# Choosing the field and the size of an Ising ring

Suppose you want a ring of spins to act as a two-state system. Its two lowest levels should lie within $10^{-6}J$ of each other, and the third should stay at least $1.5J$ above the lowest. The bond between two neighbouring spins has energy $-J$ when they point the same way along $z$ and $+J$ when they point oppositely, while a transverse field of strength $h$ flips spins. You may choose $g=h/J$ and the number of spins $N$, and you want a fairly strong field. The exact levels of this ideal model show how to choose.

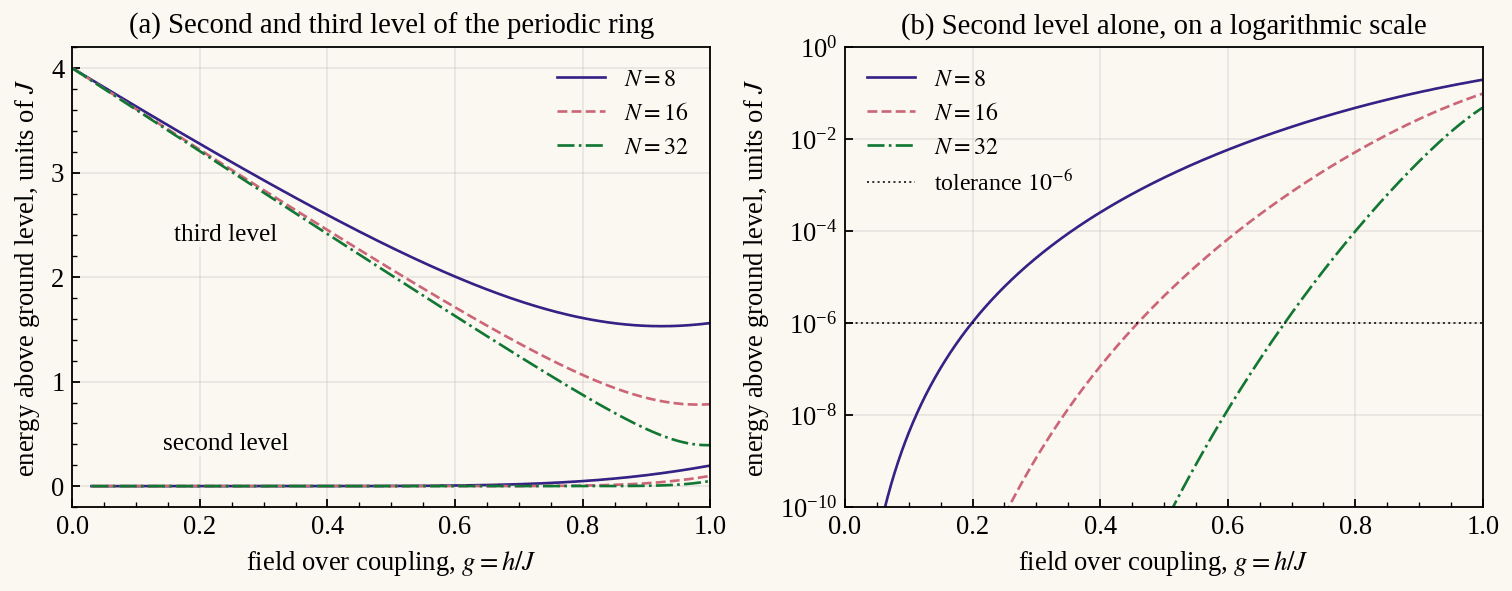

**Step 1: no field.** At $g=0$ there are two lowest states, all spins up and all spins down. The cheapest change is to reverse a block of neighbouring spins. On a ring, a block has two ends, and each end is a domain wall: a bond whose energy rises from $-J$ to $+J$, at a cost of $2J$. Two walls cost $4J$, which is where all the upper curves in panel (a) begin.

**Step 2: the field moves the walls.** Flipping a spin next to a wall shifts the wall by one site, with no change in bond energy. A wall can therefore spread out as a wave, which lowers its energy. In a long ring the minimum for one wall is $2(J-h)$, so a pair costs

$$4(J-h)=4J(1-g).$$

This is the straight descent that the $N=32$ curve follows over most of panel (a).

In a short ring the walls have less room. They cannot occupy the same bond, and their longest allowed waves have wavenumbers $\pm\pi/N$ instead of zero. This adds energy:

$$E_3=4J\sqrt{(1-g)^2+4g\sin^2\!\left(\frac{\pi}{2N}\right)}.$$

The second term under the root lifts the $N=8$ curve away from the others. It also means that no ring, however long, has its third level below $4J(1-g)$.

**Choose the field first.** Requiring $4(1-g)\ge1.5$ gives $g\le0.625$. Take $g=0.6$, where the floor is $1.6J$. The third level now meets its requirement for every ring size, so $N$ is free to deal with the second level.

**Step 3: the field also joins up to down.** The field flips one spin at a time, so getting from all up to all down takes $N$ flips, through intermediate states that cost energy. For weak fields, each further flip brings another factor of $h/J$. The two ordered states mix into an even and an odd combination, whose energies differ by roughly

$$E_2\propto g^N,$$

apart from a factor that varies much more slowly with $N$.

Panel (b) lets you test this. Go up the vertical line at $g=0.6$ and compare the distances between the curves. The step from 16 to 32 spins is about twice as tall as the step from 8 to 16, because it adds twice as many spins. On a logarithmic scale, each added spin lowers the splitting by about the same distance.

**Then choose the size.** At $g=0.6$ that distance is $-\log_{10}0.6=0.22$ decades per spin. Find the dashed $N=16$ curve at this field and count the decades between it and the dotted tolerance line. Divide by 0.22, round up, and add the result to 16. You should arrive at about 25 spins.

The same procedure works for other requirements: the third level limits the field, and the tolerance then sets the size. Close to $g=1$ it becomes a poor bargain. There $g^N$ shrinks slowly, and the right edge of panel (a) shows the third level roughly halving each time the ring doubles.

One condition matters when you build the ring: the field must have no component along $z$. Such a component favours up over down directly, and its effect on the splitting grows with the number of spins instead of shrinking.